Current, duality and noise of a Laughlin point contact at zero temperature

1. Model and conventions

Two counterpropagating edges of a Laughlin state with filling ν = 1/m (m odd, m ≥ 3) touch at one point. Edge j = 1, 2 is a chiral boson φ_j of velocity v. Its coordinate runs along its direction of motion, with the contact at the origin. The operator exp(iφ_j) changes the edge charge by νe and has scaling dimension ν/2. The contact adds to the free Hamiltonian H₀ the term

H_B = λ cos[φ₁(0) − φ₂(0)],

of dimension ν. The temperature is zero and the energy cutoff is sent to infinity. The coupling λ then enters through a single energy T_B ∝ λ^(1/(1−ν)).

Conventions:

• e > 0 is the elementary charge and h = 2πħ. N₁ and N₂ are the excess electron numbers of the edges.
• The incoming state is the ground state of H₀ − (eV/2)(N₁ − N₂), with bias V > 0.
• Currents count positive along the electron flow of edge 1. I is the transmitted current, I₀ its value at λ = 0, and I_B = I₀ − I the backscattered current.
• The zero-frequency noise is S = 2 lim Var Q(t)/t for t → ∞, where Q(t) is the charge transmitted in time t. A Poisson stream of charges q has S = 2qI.

Abbreviations:

b = 1/[2(1 − ν)],  p = 2(1/ν − 1),  so that b − νb = 1/2 and νbp = 1.

The sum φ₁ + φ₂ carries N₁ + N₂ and is absent from H_B. The difference φ₁ − φ₂ carries N₁ − N₂. Folded at the origin, it is the massless boundary sine-Gordon model, which is integrable. Its scattering description and the form of the incoming state are taken as premises.

P1. The particles are kinks (N₁ − N₂ = +1), antikinks (−1) and neutral breathers. A particle of rapidity θ has energy ε = ε₀ exp(θ) and momentum ε/v, with ε₀ an arbitrary scale. Energies add. For integer 1/ν the mutual scattering is diagonal.

P2. Two kinks scatter with amplitude exp[iδ(θ − θ′)]. The kernel Φ(θ) = δ′(θ)/2π is even and obeys

1 − ∫ Φ(θ) exp(ikθ) dθ = sinh(πbk)/[2 sinh(πνbk) cosh(πk/2)].  (1)

P3. The contact scatters particles one at a time, independently and at fixed energy. A kink stays a kink with probability

τ = 1/[1 + (T_B/ε)^p]  (2)

and otherwise becomes an antikink. Equation (2) fixes the normalisation of T_B.

P4. The incoming state is a sea of kinks that fills all levels up to a rapidity θ_F, of energy ε_F. It holds no antikinks or breathers, and its occupations do not fluctuate.

2. The current as an integral over the sea

Let ρ(θ) be the number of kinks per unit length and rapidity, and n_K = ∫ρ dθ. Integrals over θ run from −∞ to θ_F from here on.

Kinks arrive at the rate v n_K, and each adds 1 to N₁ − N₂. Hence I₀ = e v n_K. A conversion into an antikink lowers N₁ − N₂ by 2 at fixed N₁ + N₂, so it moves one electron charge from edge 1 to edge 2. Therefore I_B = e v ∫ρ(1 − τ) dθ, and

I = e v ∫ ρ(θ) τ(θ) dθ.  (3)

To find ρ, put the kinks on a ring of length L. The phase εL/(ħv) + Σ_j δ(θ − θ_j) grows by 2π from one level to the next. Differentiate it with respect to θ, use dε/dθ = ε, and divide by 2πL. All levels below θ_F are filled, so

ρ(θ) = ε/(hv) + ∫ Φ(θ − θ′) ρ(θ′) dθ′,  θ < θ_F.  (4)

Set x = θ_F − θ and ρ = (ε_F/hv) r(x). Then ε = ε_F exp(−x), and

r(x) − ∫₀^∞ Φ(x − x′) r(x′) dx′ = exp(−x),  x > 0.  (5)

This equation contains neither V nor T_B.

3. Wiener–Hopf solution

Seek an integrable r, set r = 0 for x < 0, and define

R(s) = ∫₀^∞ exp(−sx) r(x) dx,

which is analytic for Re s > 0. For x < 0 the left side of (5) is an unknown integrable function. Its transform Y(s) is analytic for Re s < 0. Transform (5) over the whole line and use (1) with k = is. On the imaginary s axis,

K(s) R(s) = 1/(1 + s) + Y(s),
K(s) = sin(πbs)/[2 sin(πνbs) cos(πs/2)].  (6)

The reflection formula gives

sin(πw) = πw/[Γ(1 + w) Γ(1 − w)],  cos(πw) = π/[Γ(1/2 + w) Γ(1/2 − w)].

Insert these in K. It factorises as K(s) = 1/[G(s) G(−s)], with

G(s) = √(2πν) exp(sΔ) Γ(1 + bs)/[Γ(1 + νbs) Γ((1 + s)/2)].  (7)

G is analytic and free of zeros for Re s > −1, and G(0) = √(2ν).

The constant Δ cancels in G(s)G(−s) and is fixed by the behaviour at large s. In Stirling's formula the terms in s ln s cancel, because b − νb = 1/2. The ratio of gamma functions in (7) then behaves as

(2πν)^(−1/2) exp{s[b ln b − νb ln(νb) + (1/2) ln 2]}.

Choose Δ as minus the square bracket:

Δ = [ν ln ν + (1 − ν) ln(1 − ν)]/[2(1 − ν)].

With this choice G → 1 as |s| → ∞ in the right half-plane.

Multiply (6) by G(−s) and subtract G(1)/(1 + s) from both sides:

R(s)/G(s) − G(1)/(1 + s) = [G(−s) − G(1)]/(1 + s) + G(−s) Y(s).

The left side is analytic for Re s > 0. The right side is analytic for Re s < 0, since its pole at s = −1 has been removed. The two agree on the imaginary axis, so together they form an entire function. Both vanish at infinity, so by Liouville's theorem this function is zero:

R(s) = G(1) G(s)/(1 + s).  (8)

4. Fermi energy

The kink density is (ε_F/hv) R(0) and the energy density is (ε_F²/hv) R(1). By (8), R(0) = G(0)G(1) and R(1) = G(1)²/2. Each kink gains eV/2 from the bias, so the quantity to minimise per unit length is

Ω = [ε_F² G(1)² − eV ε_F G(0) G(1)]/(2hv).

The condition dΩ/dε_F = 0 gives

ε_F = eV G(0)/[2G(1)].  (9)

Then n_K = eV G(0)²/(2hv) = νeV/(hv), and

I₀ = νe²V/h.  (10)

The kernel (1) thus reproduces the Hall conductance νe²/h.

5. One integral for all biases

In the variable x, equation (3) reads

J ≡ I/I₀ = [1/R(0)] ∫₀^∞ r(x) τ dx,

with τ = y/(1 + y) and y = (ε_F/T_B)^p exp(−px). Use the Mellin–Barnes formula

y/(1 + y) = (1/2πi) ∫_C dz π y^z/sin(πz),

where C runs upward along a vertical line with 0 < Re z < 1. The function r is integrable and 1/sin(πz) falls as exp(−π|Im z|), so the two integrals may be exchanged. The x integral gives R(pz):

J = (1/2πi) ∫_C dz [π/sin(πz)] (ε_F/T_B)^(pz) R(pz)/R(0).

For s = pz one has νbs = z, bs = z/ν and s/2 = z(1/ν − 1). Also (1 + s) Γ((1 + s)/2) = 2Γ(3/2 + s/2). With √π/2 = Γ(3/2), equations (7) and (8) give

R(pz)/R(0) = exp(pzΔ) Γ(3/2) Γ(1 + z/ν)/[Γ(1 + z) Γ(3/2 + z(1/ν − 1))].

Absorb the exponential in the variable u = exp(Δ) ε_F/T_B. By (7) and (9),

u = eV/T_B′,  T_B′ = 2√π [Γ(1 + b)/Γ(1 + νb)] T_B.  (11)

Finally, π/[sin(πz) Γ(1 + z)] = Γ(1 − z)/z. Hence

J_ν(u) = (1/2πi) ∫_C F_ν(z) dz/z,
F_ν(z) = Γ(3/2) Γ(1 − z) Γ(1 + z/ν) u^(2z(1/ν−1))/Γ(3/2 + z(1/ν − 1)).  (12)

This holds for every u > 0.

6. The two series

The poles of F_ν/z lie among the points z = n, z = 0 and z = −nν, with n = 1, 2, …. Put u_c = exp(Δ), the value of u at which ε_F = T_B.

Take vertical lines midway between these points, far from the origin. On the right, G(pz) → 1. On the left, write G(pz) = 1/[K(pz) G(−pz)], where G(−pz) → 1 and

1/[K(pz) sin(πz)] = 2 cos[πz(1/ν − 1)]/sin(πz/ν).

On both sides |F_ν/z| is therefore bounded by a constant times

(u/u_c)^(p Re z) exp(−π|Im z|)/|z|.

So C can be pushed to the far right for u < u_c and to the far left for u > u_c, and the remaining integral tends to zero. Define, for g > 0,

a_n(g) = (−1)^(n+1) √π Γ(ng)/[2 Γ(n) Γ(3/2 + n(g − 1))].  (13)

Low bias. At z = n the residue of Γ(1 − z) is (−1)^n/(n − 1)!. The pole is encircled clockwise, so it contributes to J

(−1)^(n+1) Γ(3/2) Γ(1 + n/ν) u^(2n(1/ν−1))/[n! Γ(3/2 + n(1/ν − 1))].

Since Γ(1 + n/ν)/n! = Γ(n/ν)/[ν Γ(n)], the coefficient is a_n(1/ν)/ν. Multiply by (10):

I = (e²V/h) Σ_(n≥1) a_n(1/ν) u^(2n(1/ν−1)),  u < u_c.  (14)

High bias. The poles are now encircled anticlockwise. The pole at z = 0 gives F_ν(0) = 1. At z = −nν the residue of Γ(1 + z/ν)/z is (−1)^n/n!, so this pole contributes

(−1)^n Γ(3/2) Γ(1 + nν) u^(2n(ν−1))/[n! Γ(3/2 + n(ν − 1))].

Since Γ(1 + nν)/n! = ν Γ(nν)/Γ(n), the coefficient is −ν a_n(ν). Hence

I = (νe²V/h) [1 − ν Σ_(n≥1) a_n(ν) u^(2n(ν−1))],  u > u_c.  (15)

Equations (14) and (15) are the Fendley–Ludwig–Saleur current. Because a₁(g) > 0, the leading laws are I ∝ V^(2/ν−1) at low bias and I_B ∝ V^(2ν−1) at high bias. The integral (12) is smooth at u_c, so the change of series marks no singularity of I(V).

Check. Put ν = 1/2 in the formulas. Then Φ = 0, ε_F = eV/2 and T_B′ = 4T_B. Direct integration of (3) gives J = 1 − arctan(2u)/(2u). Its coefficient of u^(2n) is (−1)^(n+1) 4^n/(2n + 1) = 2a_n(2), as (14) requires.

7. Duality

Define J_(1/ν)(u) by (12) with ν replaced by 1/ν at the same u. Its integrand falls as exp(−πν|Im z|), so the integral converges. Substitution in (12) shows that

F_ν(−νw) = F_(1/ν)(w).

The two gamma functions in the numerator exchange roles.

Move C in J_ν across z = 0 into the strip −ν < Re z < 0, which picks up the residue 1. Then substitute z = −νw. The new line lies in 0 < Re w < 1, dz/z becomes dw/w, and the direction is reversed. Thus

J_ν(u) = 1 − J_(1/ν)(u).

With I_g = (g e²V/h) J_g for g = ν and g = 1/ν, this is

I_ν(V, T_B′) = νe²V/h − ν² I_(1/ν)(V, T_B′).  (16)

The nth term of (15) is proportional to T_B^(2n(1−ν)), that is to λ^(2n). So (15) is the perturbation series in quasiparticle tunnelling, an operator of dimension ν. Series (14) has the same form with dimension 1/ν. This is the dimension of the electron tunnelling operator cos[(φ₁ − φ₂)/ν]. The duality exchanges the two expansions.

8. Noise

In a long time t, the number of kinks that arrive in the interval dθ is v t ρ dθ. By P4 this number does not fluctuate. By P3 each kink independently adds e to Q with probability τ, and 0 otherwise, which gives a variance e²τ(1 − τ). Variances of independent events add, so

S = 2e² v ∫ ρ τ(1 − τ) dθ.  (17)

Differentiating (2) gives T_B ∂τ/∂T_B = −p τ(1 − τ). Neither ρ nor θ_F depends on T_B. Comparing (17) with (3),

S = −(2e/p) T_B ∂I/∂T_B.

By (10)–(12), I is V times a function of V/T_B. Euler's theorem for homogeneous functions gives V ∂I/∂V + T_B ∂I/∂T_B = I. With 2/p = ν/(1 − ν),

S = [νe/(1 − ν)] (V dI/dV − I),  (18)

where the derivative is taken at fixed T_B.

The operation V d/dV − 1 multiplies a term V·u^κ by κ. Applied to (14) and (15), it gives

S = 2e (e²V/h) Σ n a_n(1/ν) u^(2n(1/ν−1)),  u < u_c,
S = 2νe (ν²e²V/h) Σ n a_n(ν) u^(2n(ν−1)),  u > u_c.  (19)

The n = 1 terms give the limits

S → 2eI as u → 0,  S → 2νe I_B as u → ∞.

At low bias the transmitted current has the Poisson noise of charges e. At high bias the backscattered current has the Poisson noise of charges νe.

9. Illustration: a ν = 1/5 contact

Here b = 5/8 and p = 8. Equation (11) gives T_B′ = 3.37 T_B, and u_c = 0.731. The series begin

I/I₀ = 2.03 u^8 − 13.5 u^16 + …,  u < u_c,
I/I₀ = 1 − 0.627 u^(−8/5) − 0.0368 u^(−16/5) + …,  u > u_c.

So I ∝ V^9 at low bias and I_B ∝ V^(−3/5) at high bias. The duality reads I_(1/5) = e²V/(5h) − I_5/25, and the noise is S = (e/4)(V dI/dV − I).

Take a model contact with an assumed scale T_B′ = 0.01 meV. Then T_B = 0.00296 meV, and the two series meet at V = 7.31 μV. Summing (14), (15) and (19) gives:

V (μV) | u | I (pA) | I/I₀ | S (A²/Hz) | S/(2eI) | S/(2eI_B)
4.0 | 0.4 | 0.0411 | 0.00133 | 1.31 × 10⁻³² | 0.996 | 0.00132
6.0 | 0.6 | 1.43 | 0.0308 | 4.15 × 10⁻³¹ | 0.905 | 0.0287
8.0 | 0.8 | 10.9 | 0.176 | 1.98 × 10⁻³⁰ | 0.567 | 0.121
10.0 | 1.0 | 28.9 | 0.373 | 2.76 × 10⁻³⁰ | 0.299 | 0.178
20.0 | 2.0 | 122 | 0.790 | 2.11 × 10⁻³⁰ | 0.0538 | 0.202
50.0 | 5.0 | 369 | 0.952 | 1.20 × 10⁻³⁰ | 0.0101 | 0.201

The first two rows use the low-bias series and the other four the high-bias series. By (18), dI/dV = I/V + 4S/(eV). At u = 1.0 this is 1.26 times e²/(5h), so the differential conductance exceeds the Hall value while I stays below I₀.

In the first row S/(2I) is within 1% of the electron charge e. In the last row S/(2I_B) is within 1% of the quasiparticle charge e/5.

Compared with the Poisson value 2eI of the transmitted current, the noise is that of electrons only at low bias; compared with 2eI_B, it shows the charge e/5 only at high bias. The figure follows both ratios against u for ν = 1/5, using (14), (15) and (19) with an estimate of the remainders near u_c = 0.731, where the sums converge poorly. As the bias grows, S/(2eI) falls from 1 towards zero, while S/(2eI_B) rises from zero and levels off at 1/5.

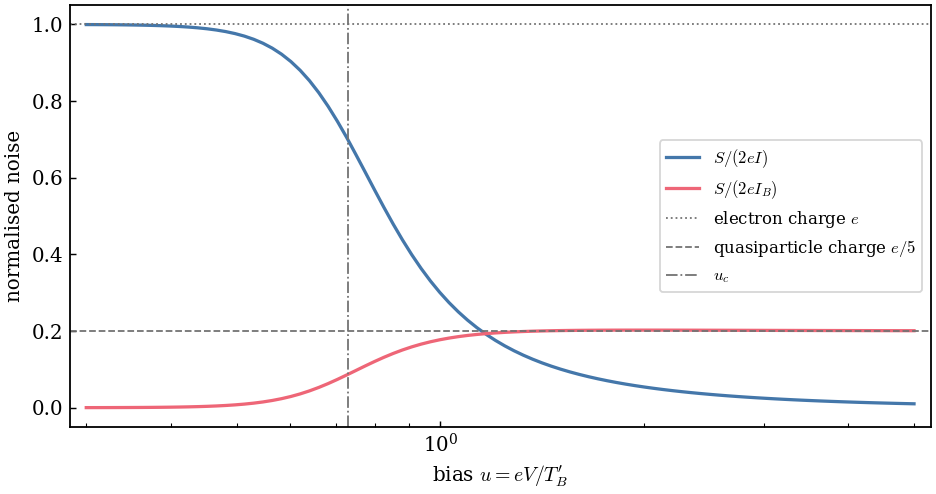

